# Size-consistency defect of ratio-scaled triples: limits and scaling

## The defect

**Lecturer:** Let $M$ be the conventional MP2 correlation energy of a closed-shell system, $F$ its explicitly correlated MP2-F12 correlation energy in the same orbital basis, and $T$ its perturbative triples correction (T). We take all three to be negative. Ratio scaling replaces $T$ by

$$T^*=T\,\frac{F}{M}=s\,t\,M,\qquad t=\frac{T}{M},\qquad s=\frac{F}{M}. \tag{1}$$

Our premise is that $M$, $F$ and $T$ are each additive for noninteracting fragments A and B. Each fragment keeps its geometry, basis, geminal and frozen core when it joins the other.

**Student:** Three additive ingredients, and you claim the result is not additive?

**Lecturer:** The quotient spoils it. With $M_0=M_A+M_B$, the ratios of the combined system are weighted means,

$$\bar t=\frac{t_AM_A+t_BM_B}{M_0},\qquad \bar s=\frac{s_AM_A+s_BM_B}{M_0}.$$

Define the defect as $D=\bar s\,\bar tM_0-s_At_AM_A-s_Bt_BM_B$, the scaled triples energy of the whole minus that of the parts. In $M_0D$ the terms in $M_A^2$ and $M_B^2$ cancel, leaving $M_AM_B(t_As_B+t_Bs_A-t_As_A-t_Bs_B)$. Therefore

$$D=-\frac{M_AM_B}{M_A+M_B}(t_A-t_B)(s_A-s_B)=\mu\,\Delta t\,\Delta s. \tag{2}$$

Here $m_i=-M_i>0$, $\mu=m_Am_B/(m_A+m_B)$, and $\Delta$ means the value for A minus that for B. Interaction energies are whole minus parts, so a positive $D$ is a spurious repulsion. It arises when the fragment with the larger $t$ also has the larger $s$.

## Dimensions and the two mismatches

**Student:** Why should six energies collapse into so simple a product? Units cannot force that.

**Lecturer:** Units give $D$ as $m_A$ times a function of five pure numbers: $x=m_B/m_A$, $t_A$, $t_B$, $s_A$ and $s_B$. The rest comes from a symmetry. Replacing every $T$ by $T+cM$, with $c$ a constant, raises both $t_i$ by $c$ and adds $cF$ to $T^*$. Since $F$ is additive, $D$ is unchanged. But $D$ is linear in $t_A$ and $t_B$, so it must be proportional to $\Delta t$. Exchanging the roles of $T$ and $F$ makes it proportional to $\Delta s$. Thus

$$D=m_A\,g(x)\,\Delta t\,\Delta s,\qquad g(x)=\frac{x}{1+x}, \tag{3}$$

where $g$ is read from (2).

**Student:** Surely the defect grows when the scale factors are far from one.

**Lecturer:** A large factor shared by both fragments gives $D=0$. At fixed $m_A$ and $m_B$, equation (3) is linear in each mismatch, small or large, with no higher terms and no crossover. If both mismatches start linearly in some small distortion of one of two identical fragments, $D$ starts quadratically in it.

**Student:** Then put in benzene and methane.

**Lecturer:** Take a model of benzene (A) and methane (B) in a double-zeta F12 basis, with these assumed parameters.

| Fragment | $m$ (kJ/mol) | $t$ | $s$ |
|---|---|---|---|
| A, benzene model | 2400 | 0.045 | 1.20 |
| B, methane model | 480 | 0.030 | 1.18 |

They give $\mu$ = 400 kJ/mol, $\bar t$ = 0.0425, $\bar s$ = 1.197 and $D$ = 0.120 kJ/mol. These results belong to the model, including the sign, which reverses if $s_A$ and $s_B$ are exchanged. To keep $|D|$ below a tolerance $\varepsilon$ we need $|\Delta s|<\varepsilon/(\mu|\Delta t|)$. For $\varepsilon$ = 0.05 kJ/mol that bound is 0.0083, and our mismatch of 0.020 exceeds it.

## Fragment size

**Student:** If it is a failure of size consistency, it should grow without limit as one partner grows.

**Lecturer:** Expand $g$ as a geometric series at each end:

$$D=m_B\,\Delta t\,\Delta s\,\bigl[1-x+O(x^2)\bigr]\qquad(x\ll1),$$

$$D=m_A\,\Delta t\,\Delta s\,\bigl[1-x^{-1}+O(x^{-2})\bigr]\qquad(x\gg1).$$

The smaller fragment sets the scale in both regimes. The leading terms cross at $x=1$, where $D$ is half of either. Our model has $x$ = 0.20. The leading term gives 0.144 kJ/mol, and the first correction brings it to 0.115 kJ/mol, against the full 0.120 kJ/mol.

To pass through the crossover, take one benzene and $n$ methanes, all noninteracting. The methanes together form a fragment with correlation energy $-nm_B$ and unchanged ratios $t_B$ and $s_B$, so $x$ becomes $nm_B/m_A$.

| $n$ | 1 | 5 | 20 | 50 |
|---|---|---|---|---|
| $D$ (kJ/mol) | 0.120 | 0.360 | 0.576 | 0.655 |

The crossover lies at $n=m_A/m_B$ = 5.0, and the defect saturates at 0.720 kJ/mol.

**Student:** So per molecule it disappears in a large system.

**Lecturer:** It does in that sequence, but not at fixed composition. For any number of noninteracting fragments put $m=\sum_i m_i$ and $w_i=m_i/m$, and form $\bar t$ and $\bar s$ with these weights. The whole has $T^*=-m\bar s\,\bar t$ and the parts sum to $-m\sum_iw_is_it_i$, so

$$D=m\sum_i w_i\,(t_i-\bar t)(s_i-\bar s). \tag{4}$$

This is $m$ times the weighted covariance of $t$ and $s$. Taking $k$ copies of the benzene–methane pair leaves the covariance unchanged and multiplies $m$ by $k$. The defect per pair stays the same.

## Basis size

**Student:** Perhaps the scaling is simply poor for the monomers, and the defect reflects that.

**Lecturer:** Test that with a basis model in which it is perfect for them. Let $X$ be the cardinal number, with $X=2$ for double zeta. Assume that $F_i=-f_i$ has reached the basis-set limit, that $t_i$ is independent of $X$, and that

$$m_i(X)=f_i\,(1-a_iX^{-3}),\qquad X^3>a_i>0.$$

Then $T_i^*=-t_if_i$ in every basis, which is the limit of $T_i$. The scale factors are $s_i=X^3/(X^3-a_i)$, so

$$m_Am_B\,\Delta s=f_Af_B\,\Delta a\,X^{-3},\qquad m_A+m_B=(f_A+f_B)(1-\bar aX^{-3}),$$

with $\bar a=(f_Aa_A+f_Ba_B)/(f_A+f_B)$. Substitution in (2) gives

$$D(X)=\frac{K}{X^3-\bar a},\qquad K=\frac{f_Af_B}{f_A+f_B}\,\Delta t\,\Delta a. \tag{5}$$

The defect survives although neither monomer has any error. For large $X$,

$$D=KX^{-3}\bigl[1+\bar aX^{-3}+O(X^{-6})\bigr].$$

Toward small $X$ the corrections together overtake the leading term at $X_c=(2\bar a)^{1/3}$.

**Student:** Is double zeta on the wrong side of that?

**Lecturer:** The table of parameters fixes $f_i=s_im_i$ and $a_i=8(1-1/s_i)$ at $X=2$. This gives $\bar a$ = 1.31, $K$ = 0.802 kJ/mol and $X_c$ = 1.38, which is below 2. Double zeta is on the side where the leading term dominates, and the full defect is that term times $\bar s$. At triple zeta the defect is 0.0312 kJ/mol, and at quadruple zeta 0.0128 kJ/mol.

**Student:** If it goes as $X^{-3}$, extrapolation should remove it.

**Lecturer:** It removes the leading term. The two-point formula $(Y^3E_Y-X^3E_X)/(Y^3-X^3)$ is linear in the energies, so we can apply it directly to (5). Using $X^3D(X)=K+K\bar a/(X^3-\bar a)$, we get

$$D_{XY}=-\frac{K\bar a}{(X^3-\bar a)(Y^3-\bar a)}.$$

The residue has the opposite sign and falls as $X^{-3}Y^{-3}$. From double and triple zeta it is −0.00614 kJ/mol.

**Student:** Unscaled triples have no defect at all. Why scale them?

**Lecturer:** In this model the unscaled triples energy of the separated pair lies above its limit by $\sum_it_i(f_i-m_i)$, which is 24.2 kJ/mol at double zeta. Scaling reduces that error to $D$. However, the unscaled error cancels against the errors of the monomers when we subtract them, whereas $D$ has nothing to cancel against.

## Separation

**Student:** All this concerns fragments that do not interact. I want the interaction energy at contact.

**Lecturer:** Let the interaction add $\delta M$, $\delta F$ and $\delta T$ to the sums of the fragment energies, and define

$$u=\delta T-\bar t\,\delta M,\qquad v=\delta F-\bar s\,\delta M.$$

The dimer has $M=M_0+\delta M$, $T=\bar tM+u$ and $F=\bar sM+v$. Hence $TF/M=\bar s\,\bar tM+\bar su+\bar tv+uv/M$. Subtracting the scaled monomers gives the scaled triples contribution to the interaction energy,

$$\delta T^*=D+\bar s\,\delta T+\bar t\,v+\frac{uv}{M_0+\delta M}. \tag{6}$$

No expansion was made, so $D$ is present in full at every separation.

**Student:** Wouldn't a counterpoise correction take it out?

**Lecturer:** Equation (6) holds equally with fragment energies computed in the dimer basis. At infinite separation the ghost functions have no effect, those energies return to their isolated values, and (2) remains.

For numbers, assume that the fragment energies do not depend on the separation $R$. At an assumed contact distance $R_0$ = 3.8 Å, assume $\delta M$ = −10.0 kJ/mol, $\delta F$ = −10.5 kJ/mol and $\delta T$ = −1.2 kJ/mol.

| Term of (6) | Value (kJ/mol) |
|---|---|
| $D$ | 0.1200 |
| $\bar s\,\delta T$ | -1.4360 |
| $\bar t\,v$ | 0.0623 |
| $uv/(M_0+\delta M)$ | 0.0004 |
| Sum, $\delta T^*$ | -1.2533 |

Assume also a total interaction energy of −6.0 kJ/mol with unscaled triples. Scaling turns it into −6.05 kJ/mol, or −6.17 kJ/mol with $D$ subtracted.

**Student:** Then the defect is 1.9 percent of the binding. Why should I care?

**Lecturer:** Compare it with the change that scaling makes. Without the defect that change is $\delta T^*-D-\delta T$ = −0.173 kJ/mol, and the defect cancels 69 percent of it.

Its weight also grows with distance. For $R\ge R_0$, assume that all three increments carry the dispersion factor $\lambda=(R_0/R)^6$. With $u$, $v$ and $\delta T$ now denoting their values at $R_0$, equation (6) expands to

$$\delta T^*(R)=D+\lambda L+\lambda^2Q+O(\lambda^3),\qquad L=\bar s\,\delta T+\bar t\,v,\qquad Q=\frac{uv}{M_0}.$$

Our model has $D>0$ and $L$ = −1.37 kJ/mol. To first order in $\lambda$,

$$\delta T^*=D\left[1-\left(\frac{R_c}{R}\right)^6\right],\qquad R_c=R_0\left(-\frac{L}{D}\right)^{1/6}.$$

Inside $R_c$ the attraction dominates, and the defect reduces it by the fraction $(R/R_c)^6$. Outside $R_c$ the constant dominates, with the relative correction $-(R_c/R)^6$. The triples contribution therefore turns positive at $R_c$ = 5.70 Å.

**Student:** You dropped $Q$ to get that.

**Lecturer:** Restoring it moves the zero from $\lambda_c=-D/L$ by $-\lambda_c^2Q/L$ to first order. Since $R\propto\lambda^{-1/6}$, the relative shift of $R_c$ is $-DQ/(6L^2)$, which is −4.2 × 10⁻⁶. Enlarging the basis moves the crossover outward: at fixed $L$, the law $D\propto X^{-3}$ gives $R_c\propto X^{1/2}$. Because $D$ is independent of $R$ in this model, it exerts no force and leaves the position of any minimum unchanged.

The triples contribution to the interaction energy is plotted against $R$ for our double-zeta model, with the fragment energies fixed and all three increments falling as $R^{-6}$ from their values at $R_0$ = 3.8 Å. The scaled result, from the full equation (6), changes sign at $R_c$ = 5.70 Å and levels off at $D$ = 0.120 kJ/mol. The unscaled result and the scaled one with $D$ subtracted both stay attractive and go to zero.

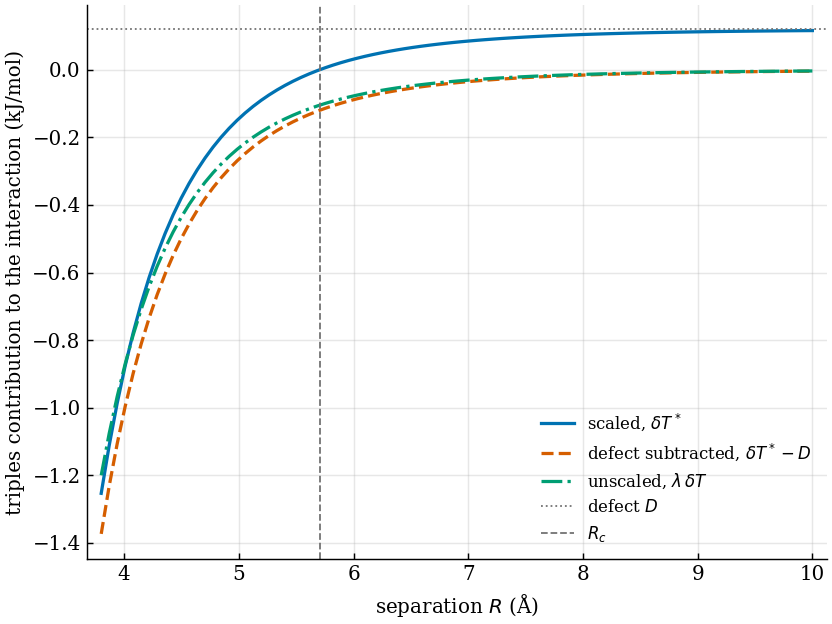

## Removing the defect

**Student:** Must I compute $D$ and subtract it every time?

**Lecturer:** You can instead apply one common factor $c$ to the dimer and both monomers. The triples contribution is then $c\,\delta T$, which vanishes with the interaction. With $c=\bar s$ it is −1.44 kJ/mol at $R_0$, whereas subtracting $D$ from (6) leaves −1.37 kJ/mol. Both prescriptions give zero at infinite separation, so size consistency does not decide between them. Choosing $c=s_A$ in place of $s_B$ changes the result by $\Delta s\,\delta T$ = −0.024 kJ/mol, an ambiguity that decays as $R^{-6}$.

**Student:** But with $c=\bar s$, the energy of methane depends on its partner.

**Lecturer:** Scaling pair by pair avoids that. Split $M$, $F$ and $T$ into contributions from pairs $p$ of occupied orbitals, and define

$$T^{\mathrm{pair}}=\sum_p T_p\,\frac{F_p}{M_p}.$$

For noninteracting fragments we require three things. Each occupied orbital lies on one fragment. A pair within a fragment has the same $M_p<0$, $F_p$ and $T_p$ as in the isolated fragment. A pair spanning both fragments has zero contributions and is omitted. The sum then splits into the sum for A and the sum for B, and the defect vanishes.

**Student:** The pairs have different ratios too. Why doesn't the covariance return?

**Lecturer:** It returns as the difference between the two prescriptions. Equation (4), applied with pairs in place of fragments, gives $T^*-T^{\mathrm{pair}}$ for any one system. Take this difference for the separated dimer and subtract its values for A and for B. The three $T^{\mathrm{pair}}$ terms cancel, and so do the covariances within each fragment. What remains is the covariance between the fragments, $\mu\,\Delta t\,\Delta s$, and all of it belongs to $T^*$.